# Comments on the oxidant supply bound

The line under comment is

$$R\;\le\;R_b,\qquad R_b=\frac{2\,\eta\,Q\,C\,V_m}{z\,A}.$$

$R$ is the thickness of metal lost per unit time, averaged over the wafer face and over the run. $Q$ is the volume flow of slurry, $C$ the amount of hydrogen peroxide per volume of fresh slurry, and $\eta$ the fraction of its oxidising capacity that reaches the wafer. $V_m$ is the molar volume of the metal, $A$ the area of one wafer face, and $z$ the number of electrons that each metal atom gives up.

The line rests on four premises:

1. Each metal atom that leaves the wafer has given up $z$ electrons.
2. These electrons go to the peroxide of the feed or to oxygen formed from it. Hydrogen keeps the oxidation number $+1$.
3. Metal covers the whole face.
4. The stocks of oxidant on the pad and of oxide on the wafer are the same at the end of the run as at its start, or the run is long.

Comments 1 to 4 derive the line and place it. Comment 5 lifts premises 1 and 2, and comment 6 puts in numbers.

## Comment 1: on the factor 2

**Problem 1.** (a) How much peroxide does one metal atom need? (b) A part $x$ of the peroxide decomposes into water and oxygen before it meets the metal, and the oxygen then oxidises the metal. Does the factor 2 change? What if a share $g$ of that oxygen escapes? (c) Does a dissolved couple such as $\mathrm{Fe^{3+}/Fe^{2+}}$, which carries electrons from the metal to the peroxide, raise the factor?

**Solution.** (a) Oxygen has the oxidation number $-1$ in $\mathrm{H_2O_2}$ and $-2$ in water, hydroxide and oxide. The number $-2$ is its lowest. With hydrogen held at $+1$, a molecule with two oxygen atoms therefore accepts at most two electrons:

$$\mathrm{H_2O_2+2H^+ +2e^-\to 2H_2O}.$$

The metal gives up $z$ electrons per atom. Equal numbers of electrons on both sides require $z/2$ molecules of peroxide per atom. With a hydroxide as product,

$$2\,\mathrm{M}+z\,\mathrm{H_2O_2}\to 2\,\mathrm{M(OH)}_z .$$

Each side holds 2 metal atoms, $2z$ hydrogen atoms and $2z$ oxygen atoms.

(b) The decomposition $\mathrm{2H_2O_2\to 2H_2O+O_2}$ yields half a molecule of oxygen per molecule of peroxide. Oxygen accepts four electrons when it goes to water. If the share $g$ of the oxygen is lost, the capacity per molecule of peroxide fed is

$$2(1-x)+4\cdot\frac{x}{2}(1-g)=2(1-gx).$$

For $g=0$ the factor remains 2. Decomposition costs capacity through the oxygen that escapes, and the loss factor $1-gx$ belongs in $\eta$. This is why $\eta$ is defined as a fraction of capacity and not as a fraction of intact molecules. Each unit of capacity can be spent once, so $\eta\le 1$ also when slurry is recirculated, provided that $QC$ counts fresh peroxide.

(c) The ferric ion takes one electron from the metal and becomes ferrous. The ferrous ion hands the electron to the peroxide and becomes ferric again. Over a full cycle the couple has accepted no net electrons, so the factor stays 2.

## Comment 2: on the sign and on time

**Problem 2.** At $t=0$ the wafer carries an oxide film. Its metal content, turned back into metal, would have the thickness $h_0$. The pad already holds a volume $V_0$ of fresh slurry, all of whose capacity reaches the wafer. Bound the thickness $h(t)$ removed by time $t$, and obtain the bound on the rate.

**Solution.** Let $h$ be a metal-equivalent thickness: the amount of metal that has left the wafer, times $V_m$, divided by $A$. The volume change from metal to oxide then plays no part.

Let $n$ be the amount of metal oxidised between $0$ and $t$. By premise 1 the metal that has left was oxidised, either before the start or during the run. The oxide still on the wafer at time $t$ cannot be negative, so

$$\frac{hA}{V_m}\le\frac{h_0A}{V_m}+n .$$

This is the first source of the sign $\le$. The second is the electron balance. The metal cannot give up more electrons than the delivered capacity accepts:

$$z\,n\le 2C\,(V_0+\eta Qt).$$

Together the two inequalities give

$$h(t)\le h_b(t)=h_0+\frac{2CV_m}{zA}\,(V_0+\eta Qt).$$

Division by $t$ yields

$$\frac{h}{t}\le R_b+\frac1t\left(h_0+\frac{2CV_mV_0}{zA}\right).$$

The bracket is a fixed thickness. Its share of the mean rate falls as $1/t$, and the limit $t\to\infty$ leaves $R\le R_b$. A short run can thus have a mean rate above $R_b$ without breaking the electron balance.

If the run instead ends with the stocks it began with, the metal that left equals the metal newly oxidised. The capacity spent is then at most the capacity delivered by the flow, and $R\le R_b$ holds for any duration.

## Comment 3: on the area

**Problem 3.** (a) The thickness lost is $h_c$ at the centre of a wafer of radius $a$ and $h_e$ at its edge, with a quadratic profile between them. Which thickness enters the bound? (b) Metal covers a fraction $f$ of a patterned face, and $\eta$ is unchanged. What is the bound on the mean rate within the metal?

**Solution.** (a) The electron balance counts amounts of metal, so the mean over the area enters:

$$\langle h\rangle=\frac{1}{\pi a^2}\int_0^a 2\pi r\left[h_c+(h_e-h_c)\frac{r^2}{a^2}\right]dr .$$

The first term gives $h_c$. The second gives $(h_e-h_c)\cdot\frac{2}{a^4}\cdot\frac{a^4}{4}=(h_e-h_c)/2$. Hence

$$\langle h\rangle=\frac{h_c+h_e}{2}.$$

The condition is $\langle h\rangle\le h_b$. The centre may lose more than $h_b$ if the edge loses correspondingly less. Since $h_e\ge0$, the mean is at least $h_c/2$. A centre reading alone therefore refutes the bound only if it exceeds $2h_b$.

(b) A mean rate $R_f$ within the metal removes the amount $fAR_f/V_m$ per unit time. The area $fA$ takes the place of $A$, and

$$R_f\le\frac{R_b}{f}.$$

The same supply permits a faster loss where less metal is exposed.

## Comment 4: on the step from bound to rate

**Problem 4.** The delivered flow $\eta Q$ passes over the face as a plug, without mixing along its path. It has swept the area $s$ when its peroxide concentration is $c(s)$, with $c(0)=C$. The surface consumes the amount $kc$ of peroxide per area and time, with constant $k$, and all of it oxidises metal that is then removed. Find the mean rate in steady state, its two limits, and the effect of doubling $Q$ or $C$ at fixed $k$ and $\eta$.

**Solution.** The balance over a strip $ds$ is

$$\eta Q\,\frac{dc}{ds}=-kc\quad\Rightarrow\quad c(s)=C\,e^{-ks/(\eta Q)} .$$

With $\beta=kA/(\eta Q)$ the total consumption per unit time is

$$\int_0^A kc\,ds=\eta QC\left(1-e^{-\beta}\right).$$

Each mole of peroxide oxidises $2/z$ moles of metal. Multiplication by $2V_m/(zA)$ gives

$$R=R_b\left(1-e^{-\beta}\right).$$

For $\beta>0$ the bracket lies between 0 and 1, so $R<R_b$. The limits are:

- **Small flow, $\beta\to\infty$:** $R/R_b\to1$. The surface uses up what arrives, and the bound is approached.
- **Large flow, $\beta\to0$:** $R\to R_s=2kCV_m/z$. The surface sees fresh slurry everywhere, and the flow drops out.

Since $R_s=\beta R_b$ and $1-e^{-\beta}<\beta$, the rate also stays below $R_s$. The supply bound and the surface rate are thus two separate ceilings, and $R$ lies below the lower one.

At the entry, $s=0$, the local rate is $R_s$. For $\beta>1$ it exceeds $R_b$, while the mean still obeys the bound. This is comment 3 at work.

Doubling $Q$ doubles $R_b$ and halves $\beta$. The rate grows by the factor

$$\frac{2(1-e^{-\beta/2})}{1-e^{-\beta}}=\frac{2}{1+e^{-\beta/2}},$$

because $1-e^{-\beta}=(1-e^{-\beta/2})(1+e^{-\beta/2})$. This factor lies between 1 and 2. Doubling $C$ leaves $\beta$ unchanged and doubles $R$. The bound treats $Q$ and $C$ alike, whereas the rate in this model does not.

## Comment 5: on metal that pays less, and on a second acceptor

**Problem 5.** Lift premises 1 and 2. A share $\sigma$ of the removed atoms leaves the polishing zone as unoxidised metal. In addition, an amount $N_H$ of hydrogen gas is formed during the run by $\mathrm{2H^+ +2e^-\to H_2}$, with the electrons supplied by the metal. Extend the bound, and state what a mean loss $\langle h\rangle>h_b$ implies.

**Solution.** The oxidised part of the removed metal is $(1-\sigma)\langle h\rangle A/V_m$. It takes the place of $hA/V_m$ in the first inequality of comment 2. Each mole of hydrogen gas accounts for two moles of electrons, so the second inequality becomes

$$z\,n\le 2C(V_0+\eta Qt)+2N_H .$$

The combination is

$$(1-\sigma)\langle h\rangle\le h_b+\frac{2V_mN_H}{zA}.$$

If all other quantities are as stated and no further electron acceptor takes part, a mean loss above $h_b$ therefore has at least one of three causes. Each can be sized on its own, with the other two switched off:

- **Unoxidised metal** ($N_H=0$, $\eta$ as stated): $\sigma\ge 1-h_b/\langle h\rangle$.
- **Hydrogen formation** ($\sigma=0$, $\eta$ as stated): $N_H\ge zA(\langle h\rangle-h_b)/(2V_m)$.
- **Better delivery** ($\sigma=0$, $N_H=0$): solving $\langle h\rangle\le h_b$ for $\eta$ gives

$$\eta\ge\frac{1}{Qt}\left[\frac{zA(\langle h\rangle-h_0)}{2CV_m}-V_0\right].$$

The third cause is admissible if the right side does not exceed 1.

## Comment 6: aluminium to valence three

**Problem 6.** A model aluminium film covers one face of a wafer of diameter 200 mm and is oxidised to $z=3$. The film has an assumed molar volume of 10 cm³/mol. The slurry flow is 3 cm³/s, the peroxide concentration 100 mol/m³, and the delivered fraction is assumed to be 0.1.

(a) Find $R_b$. (b) Which concentration permits a target rate of 10 nm/s, and what mass fraction of peroxide is that? Take the molecular mass as 34.015 amu and assume a slurry density of 1000 kg/m³. (c) Apply the plug model with an assumed surface constant $k$ of 0.01 mm/s. (d) A run of 60 s removes 600 nm at the centre and 480 nm at the edge, with a quadratic profile. The stocks at the start are assumed to be $V_0$ = 2 cm³ and $h_0$ = 2 nm. Does the loss fit the bound?

**Solution.** The numbers belong to this model film, since they rest on the assumed parameters.

(a) For $z=3$ the reaction of comment 1 reads

$$\mathrm{2Al+3H_2O_2\to 2Al(OH)_3},$$

and the bound becomes

$$R_b=\frac{2\eta QCV_m}{3A}.$$

The face has the area $A=\pi D^2/4$ = 314 cm². The delivered peroxide, $\eta QC$, is 3.00 × 10⁻⁵ mol/s. The result is $R_b$ = 6.37 nm/s.

(b) The target $R_t$ is above this bound. Solving $R_b=R_t$ for the concentration gives

$$C_{\min}=\frac{3A R_t}{2\eta QV_m},$$

which is 157 mol/m³. With the molecular mass $m$ and the slurry density $\rho$, the mass fraction is $w=C_{\min}N_Am/\rho$ = 0.534 %. This concentration is necessary for the target under the premises. By comment 4 it need not be sufficient.

(c) Here $\beta=kA/(\eta Q)$ = 1.05. The two ceilings and the rate between zero and them are:

| Quantity | Value in nm/s |
|---|---|
| Supply bound $R_b$ | 6.37 |
| Surface rate $R_s=2kCV_m/3$ | 6.67 |
| Mean rate $R=R_b(1-e^{-\beta})$ | 4.13 |

Since $\beta>1$, the local rate at the entry lies above $R_b$, and the mean lies below it. Doubling the flow multiplies the mean rate by 1.26, while doubling the concentration multiplies it by 2.

The mean rate $R$ is compared with its two ceilings, $R_b$ and $R_s$, as the slurry flow $Q$ varies, with $C$ = 100 mol/m³, $\eta$ = 0.1, $k$ = 0.01 mm/s and the same wafer and film. At small flow $R$ follows the supply bound, and at large flow it levels off towards the surface rate. The ceilings cross at $Q=kA/\eta$ = 3.14 cm³/s, where $R$ lies clearly below both.

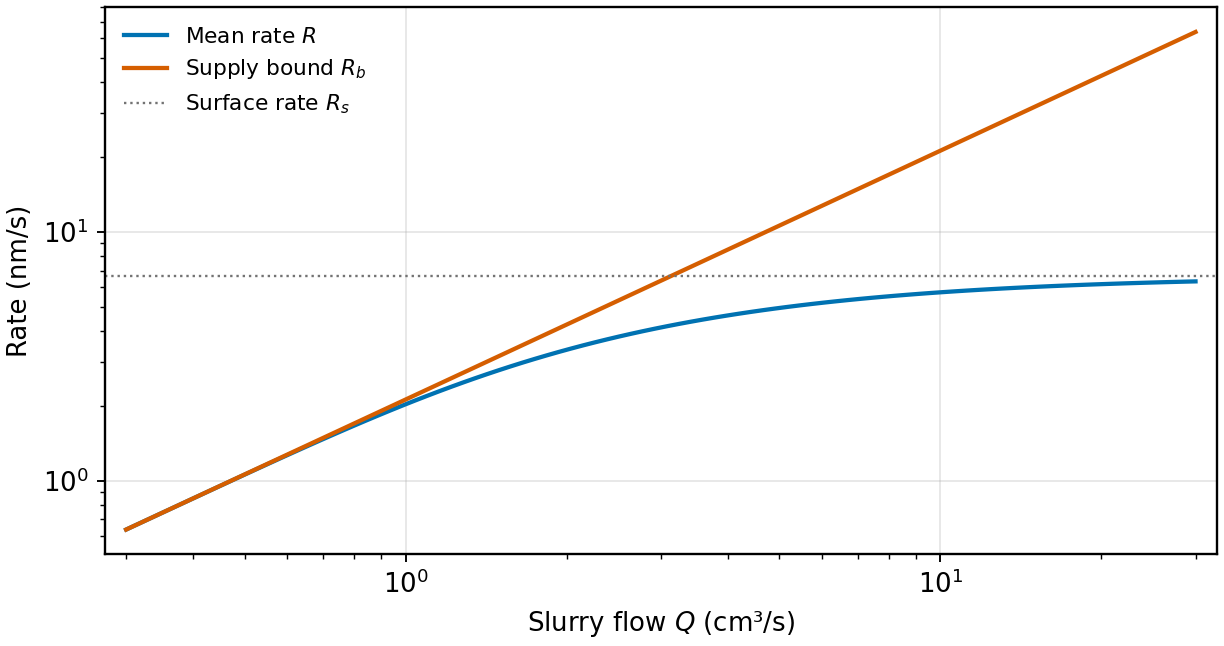

(d) This part drops the plug model and uses the electron balance of comments 2, 3 and 5.  The mean loss is $\langle h\rangle=(h_c+h_e)/2$ = 540 nm. The flow permits $R_bt$ = 382 nm. The slurry already on the pad adds 42.4 nm, and the initial oxide adds 2 nm. The sum is $h_b$ = 426 nm.

The mean loss exceeds $h_b$, so the stated premises and parameters cannot all hold. Comment 5 sizes the three causes, each taken alone:

| Cause | Least value required |
|---|---|
| Share $\sigma$ removed as unoxidised metal | 0.210 |
| Hydrogen gas formed, $N_H$ | 5.35 × 10⁻⁴ mol |
| Delivered fraction $\eta$, in place of 0.1 | 0.130 |

The required $\eta$ is below 1, so better delivery is an admissible explanation. The thickness readings alone do not tell the three apart. If all the hydrogen formed is collected, an amount below the tabulated one would rule out hydrogen formation as the sole cause. An independent determination of $\eta$ below the tabulated value would rule out delivery as the sole cause.